# Collective pinning in an amorphous film: response of the critical current

**Question.** A superconducting film of thickness $d$ holds a vortex lattice in a perpendicular field $B$. Weak random pins keep the lattice at rest up to a critical current density $J_c$. In which direction, and by what factor, does $J_c$ move when one changes the thickness, the pin density, the field, the penetration depth, the pin range or the width? How does a bulk sample of the same material respond?

## Premises

- SI units; $\Phi_0=h/2e$. The field is uniform and the lattice triangular, with spacing $a_0=(2\Phi_0/\sqrt3B)^{1/2}$.
- The lattice is an incompressible elastic continuum without dislocations or thermal motion. Its shear modulus $c_{66}$ and tilt modulus $c_{44}$ are independent of wave vector.
- Point pins lie at independent random positions with density $n_p$. Each is too weak to deform the lattice appreciably by itself.
- The force $f$ of one pin, averaged over its position in the lattice cell, has zero mean and mean square $\langle f^2\rangle$. The pinning strength is $W=n_p\langle f^2\rangle$.
- A pin force varies over a range $r_p$. A *correlated volume* $V=R^2L$ is a region across which the relative displacement reaches $r_p$. Here $R$ is measured across the field and $L\le d$ along it.

The $n_pV$ forces in this volume add with random directions, so their root-mean-square sum is $\sqrt{WV}$. Depinning is taken to occur when the Lorentz force $JBV$ equals this sum for the volume $V_c$ of lowest energy:

$$J_cB=\sqrt{W/V_c}.\tag{1}$$

**Sign rule.** At fixed $W$ and $B$, whatever enlarges $V_c$ averages the pin forces better and lowers $J_c$.

## The Larkin–Ovchinnikov volume

Adapting to the pins costs a shear strain $r_p/R$ and a tilt $r_p/L$. It gains an energy $r_p\sqrt{WV}$ in each correlated volume. The energy density is

$$g=\frac{c_{66}r_p^2}{2R^2}+\frac{c_{44}r_p^2}{2L^2}-r_p\sqrt{\frac{W}{R^2L}}.\tag{2}$$

The numerical coefficients in (2) are a convention, and the prefactors of (3)–(6) and (8) refer to it.

At fixed $L$, the derivative $\partial g/\partial R$ passes from negative to positive at

$$R(L)=c_{66}r_p\sqrt{L/W}.\tag{3}$$

Insert this in (2):

$$g(L)=\frac{c_{44}r_p^2}{2L^2}-\frac{W}{2c_{66}L},\qquad \frac{dg}{dL}=\frac{W\,(L-L_c)}{2c_{66}L^3},\qquad L_c=\frac{2c_{44}c_{66}r_p^2}{W}.$$

The energy falls until $L=L_c$ and rises beyond. With the constraint $L\le d$, the minimum lies at $\ell=\min(d,L_c)$. Equations (1) and (3) then give

$$J_cB=\frac{W}{c_{66}\,r_p\,\ell}.\tag{4}$$

**Bulk, $d>L_c$.** Both dimensions adjust:

$$R_c=\frac{\sqrt2\,c_{44}^{1/2}c_{66}^{3/2}r_p^2}{W},\qquad V_c=\frac{4c_{44}^2c_{66}^4r_p^6}{W^3},\qquad J_cB=\frac{W^2}{2c_{44}c_{66}^2r_p^3}.\tag{5}$$

**Film, $d<L_c$.** The length is held at $d$, and $c_{44}$ drops out of the lateral size $R_f$ and of the current:

$$R_f=c_{66}r_p\sqrt{d/W},\qquad V_c=R_f^2d,\qquad J_cB=\frac{W}{c_{66}r_pd}.\tag{6}$$

The two branches join continuously at $d=L_c$.

## The model film

Take a model of an amorphous silicide film such as Mo$_3$Si. All its material parameters are assumed, and the numbers below belong to the model.

For vortex cores small compared with $a_0$, and $a_0$ small compared with the penetration depth $\lambda$, use the London moduli

$$c_{66}=\frac{\Phi_0B}{16\pi\mu_0\lambda^2},\qquad c_{44}=\frac{B^2}{\mu_0}.$$

This $c_{44}$ is the long-wavelength value and presupposes $R_c\gg\lambda$.

Let a pin at distance $s$ from a vortex axis have the energy $U(s)=-U_0e^{-s^2/2r_p^2}$, with $r_p\ll a_0$. There are $B/\Phi_0$ vortices per unit area, so

$$W=n_p\frac{B}{\Phi_0}\int_0^\infty U'(s)^2\,2\pi s\,ds=\frac{\pi n_pU_0^2B}{\Phi_0}.\tag{7}$$

Substitution in (5) and (6) gives

$$J_c^{\rm film}=\frac{16\pi^2\mu_0\,n_pU_0^2\lambda^2}{\Phi_0^2\,r_p\,d\,B},\qquad J_c^{\rm bulk}=\frac{128\pi^4\mu_0^3\,n_p^2U_0^4\lambda^4}{\Phi_0^4\,r_p^3B^3}.\tag{8}$$

**Reference state.** The field is 0.5 T and the thickness 400 nm. Assume $\lambda$ = 500 nm, $r_p$ = 5 nm, $n_p$ = 10¹⁸ cm⁻³ and $U_0$ = 0.1 meV. Then:

- Lattice: $a_0$ = 69.1 nm, $c_{66}$ = 65.5 Pa, $c_{44}$ = 1.99 × 10⁵ Pa.
- Pins: $W$ = 1.95 × 10⁻⁷ N²/m³.
- Bulk: $L_c$ = 3.34 mm, $R_c$ = 0.0428 mm, $J_c$ = 357 A/m².
- Film, with $d<L_c$: $R_f$ = 469 nm, $J_c$ = 2.98 × 10⁶ A/m².

The correlated volume of the film contains 8.8 × 10⁴ pins. Each change below starts from this state. "Bulk" means a sample thicker than $L_c$ both before and after the change.

## 1. Double the thickness

**Reasoning.** At fixed $R$, twice as many pins act on twice the volume, so the pin energy density falls by $\sqrt2$. The shear cost is unchanged. The balance moves to a lateral size larger by $\sqrt2$, and $V_c$ grows fourfold. By (1), $J_c$ halves. The critical current per unit width, $J_cd$, stays the same.

**Calculation.** From (6):

| $d$ (nm) | $R_f$ (nm) | $J_c$ (A/m²) | $J_cd$ (A/m) |
|---|---|---|---|
| 200 | 332 | 5.96 × 10⁶ | 1.19 |
| 400 | 469 | 2.98 × 10⁶ | 1.19 |
| 800 | 663 | 1.49 × 10⁶ | 1.19 |

The fall as $1/d$ ends at $d=L_c$. Beyond that thickness $J_c$ keeps the bulk value, which lies below that of the reference film by the factor $L_c/d$ = 8350.

## 2. Double the pin density

**Reasoning.** $W$ doubles. In a fixed volume this would raise $J_c$ by $\sqrt2$. Stronger disorder also shrinks the volume, which raises $J_c$ further.

- Film: $R_f^2$ halves, $W/V_c$ grows fourfold, and $J_c$ doubles.
- Bulk: $R_c$ and $L_c$ both halve, $V_c$ falls eightfold, and $J_c$ grows fourfold.

**Calculation.** In the film, $R_f$ falls to 332 nm and $J_c$ rises to 5.96 × 10⁶ A/m². In the bulk, $L_c$ falls to 1.67 mm and $J_c$ rises to 1430 A/m².

The pins enter (8) through $n_pU_0^2$. Doubling the well depth therefore acts like quadrupling the density: a factor 4 in the film and 16 in the bulk.

## 3. Double the field

**Reasoning.** Twice as many pins lie within range of a vortex, so $W$ doubles. The lattice also stiffens: $c_{66}$ doubles and $c_{44}$ grows fourfold.

- Film: $R_f^2\propto c_{66}^2/W$ doubles, so $W/V_c$ and the pinning force density $J_cB$ are unchanged. That force is shared by twice as many vortices, and $J_c$ halves.
- Bulk: $W/c_{66}$ is again unchanged, but the stiffer tilt makes $L_c$ four times longer. By (4), $J_cB$ falls fourfold and $J_c$ eightfold.

**Calculation.** At 1 T the film has $J_c$ = 1.49 × 10⁶ A/m², with $J_cB$ = 1.49 × 10⁶ N/m³ at both fields. The bulk has $L_c$ = 13.4 mm and $J_c$ = 44.6 A/m². The current falls although $W$ has risen.

## 4. Increase the penetration depth

Multiply $\lambda$ by 1.1. The sign of the response depends on what happens to the pins.

**(a) Well depth fixed. Reasoning.** The shear modulus falls as $\lambda^{-2}$ at constant $W$. A softer lattice adapts over a smaller volume, so $J_c$ rises. The film follows $1/c_{66}\propto\lambda^2$. In the bulk $L_c$ shortens as well, which gives $\lambda^4$.

**Calculation.** $J_c$ rises by 21.0 % in the film and by 46.4 % in the bulk.

**(b) Well depth assumed proportional to $\lambda^{-2}$. Reasoning.** Now $\sqrt W$ and $c_{66}$ fall by the same factor. The shear cost and the pin gain in (2) keep their ratio, so $R_f$ is unchanged. The film current follows $\sqrt W\propto\lambda^{-2}$ and falls. The tilt modulus does not soften, so $L_c$ grows as $\lambda^2$ and the bulk current falls as $\lambda^{-4}$.

**Calculation.** $J_c$ falls by 17.4 % in the film and by 31.7 % in the bulk.

## 5. Widen the pinning wells

Multiply $r_p$ by 1.2 at fixed $U_0$.

**Reasoning.** The squared force of a pin within range falls as $r_p^{-2}$, while the number of such pins grows as $r_p^2$. Thus $W$ is unchanged, as (7) shows. In (2) the elastic cost grows as $r_p^2$ and the gain as $r_p$. The volume must expand, and $J_c$ falls: as $1/r_p$ in the film, and as $1/r_p^3$ in the bulk, where $L_c\propto r_p^2$.

**Calculation.** $R_f$ grows to 563 nm. $J_c$ falls by 16.7 % in the film and by 42.1 % in the bulk.

## Changes 1–5 compared

Each entry is the new value divided by the reference value.

| Change | $R_f$ | $L_c$ | $J_c$, film | $J_c$, bulk |
|---|---|---|---|---|
| $d$ doubled | 1.41 | 1 | 0.500 | 1 |
| $n_p$ doubled | 0.707 | 0.500 | 2 | 4 |
| $B$ doubled | 1.41 | 4 | 0.500 | 0.125 |
| $\lambda$ × 1.1, $U_0$ fixed | 0.826 | 0.826 | 1.21 | 1.46 |
| $\lambda$ × 1.1, $U_0\propto\lambda^{-2}$ | 1 | 1.21 | 0.826 | 0.683 |
| $r_p$ × 1.2 | 1.20 | 1.44 | 0.833 | 0.579 |

By (4), $J_c^{\rm bulk}/J_c^{\rm film}=d/L_c$. At fixed $d$, the bulk factor is therefore the film factor divided by the factor of $L_c$.

Each curve in the figure falls as $1/d$ and levels off at its own $L_c$, so the curves lie further apart in the bulk than in the film. They show $J_c$ from (4) against thickness for the reference values $B$ = 0.5 T and $n_p$ = 10¹⁸ cm⁻³ and with either one doubled, at fixed $\lambda$, $r_p$ and $U_0$. Doubling $n_p$ raises the film branch and ends its fall earlier, at 1.67 mm instead of 3.34 mm, while doubling $B$ lowers it and extends the fall to 13.4 mm.

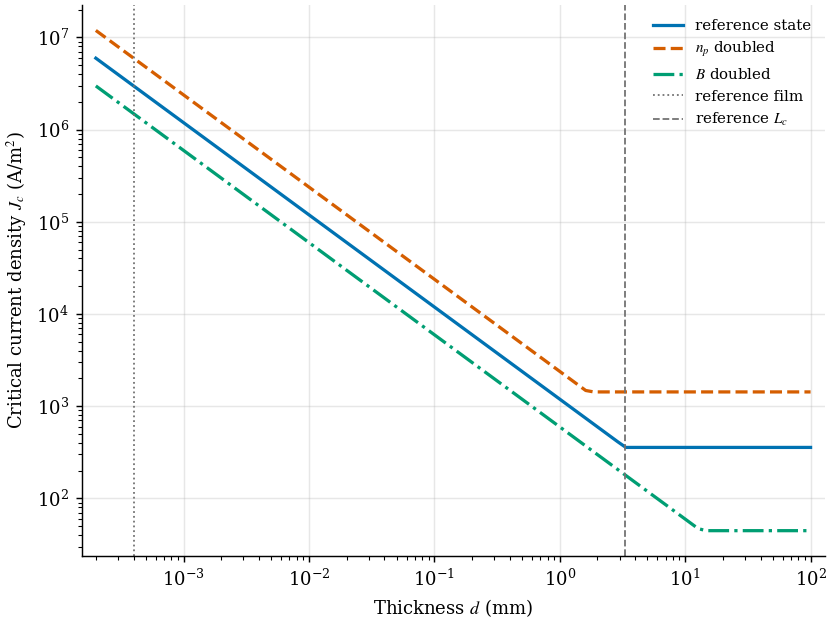

The continuum premise needs a correlated region that spans several lattice spacings. The smallest $R_f/a_0$ in these cases is 4.8. The smallest $R_c/\lambda$, which matters for the choice of $c_{44}$, is 43.

## 6. Cross from the film branch to the bulk branch

Take a slab with $d=L_c/2$ and quadruple $n_p$.

**Reasoning.** The film law predicts a factor 4 and the bulk law 16, but neither holds over the whole change. The first doubling of $n_p$ brings $L_c$ down to $d$ and doubles $J_c$. The second takes place on the bulk branch and gives a factor 4. The total is 8.

**Calculation.** The slab is 1.67 mm thick, and $L_c$ falls to 0.835 mm. Equation (4) takes $J_c$ from 713 A/m² to 5710 A/m², a factor 8.

## 7. Make the film ten times wider

Equation (2) contains no sample width $w$, so (6) is independent of it. For comparison, calculate the displacement field $\mathbf u$ in a *fixed-force model*, in which the pin forces are independent of $\mathbf u$ however large it is. Take straight vortices ($d<L_c$) and shear waves with wave numbers $q>1/w$.

**Reasoning.** A wave responds to the force density as $1/(c_{66}q^2)$. For $qR\ll1$, the waves in $dq$ add a term proportional to $(qR)^2q^{-4}\,q\,dq=R^2\,dq/q$ to the squared relative displacement at distance $R$. Each decade of wavelength contributes equally. With fixed forces, a wider film thus reaches $r_p$ at a shorter distance, and the $J_c$ of this model rises through a logarithm.

**Calculation.** Averaged over the thickness, each Cartesian component of the force density is white noise of strength $W/2d$. The transverse component drives the shear, so

$$\langle|\mathbf u(\mathbf R)-\mathbf u(0)|^2\rangle=\frac{W}{2dc_{66}^2}\int\frac{d^2q}{(2\pi)^2}\,\frac{2(1-\cos\mathbf q\cdot\mathbf R)}{q^4}=\frac{W}{2\pi dc_{66}^2}\int_{1/w}^\infty\frac{1-J_0(qR)}{q^3}\,dq,$$

where $J_0$ is the Bessel function. For $R\ll w$ this becomes

$$\langle|\mathbf u(\mathbf R)-\mathbf u(0)|^2\rangle=\frac{WR^2\Lambda}{8\pi dc_{66}^2},\qquad \Lambda=\ln\frac{2w}{R}+1-\gamma,$$

with $\gamma$ Euler's constant. Set it equal to $r_p^2$ and use (1) with $V_c=R^2d$:

$$R=R_f\sqrt{\frac{8\pi}{\Lambda}},\qquad J_cB=\frac{W}{c_{66}r_pd}\sqrt{\frac{\Lambda}{8\pi}}.\tag{9}$$

This is the film law (6) with a logarithmic factor. The first relation is solved numerically, because $\Lambda$ depends on $R$.

For a width of 0.1 mm, $R$ = 981 nm, $\Lambda$ = 5.74 and $J_c$ = 1.42 × 10⁶ A/m². A tenfold width gives $\Lambda$ = 8.22 and raises the fixed-force $J_c$ by 20 %.

In the fixed-force model the logarithm also enters change 1. Doubling $d$ at fixed width enlarges $R$ and lowers $\Lambda$ to 5.36, so (9) multiplies $J_c$ by 0.483, slightly less than the 1/2 given by (6).

The waves longer than $R$, which produce the logarithm, also carry large displacements:

$$\langle|\mathbf u|^2\rangle=\frac{W}{2dc_{66}^2}\int_{q>1/w}\frac{d^2q}{(2\pi)^2\,q^4}=\frac{r_p^2w^2}{8\pi R_f^2}.$$

At $w$ = 0.1 mm the root-mean-square displacement is 43 times $r_p$. Forces that vary over the range $r_p$ do not stay fixed over this distance, so (9) does not establish a width dependence for the pins of the model film.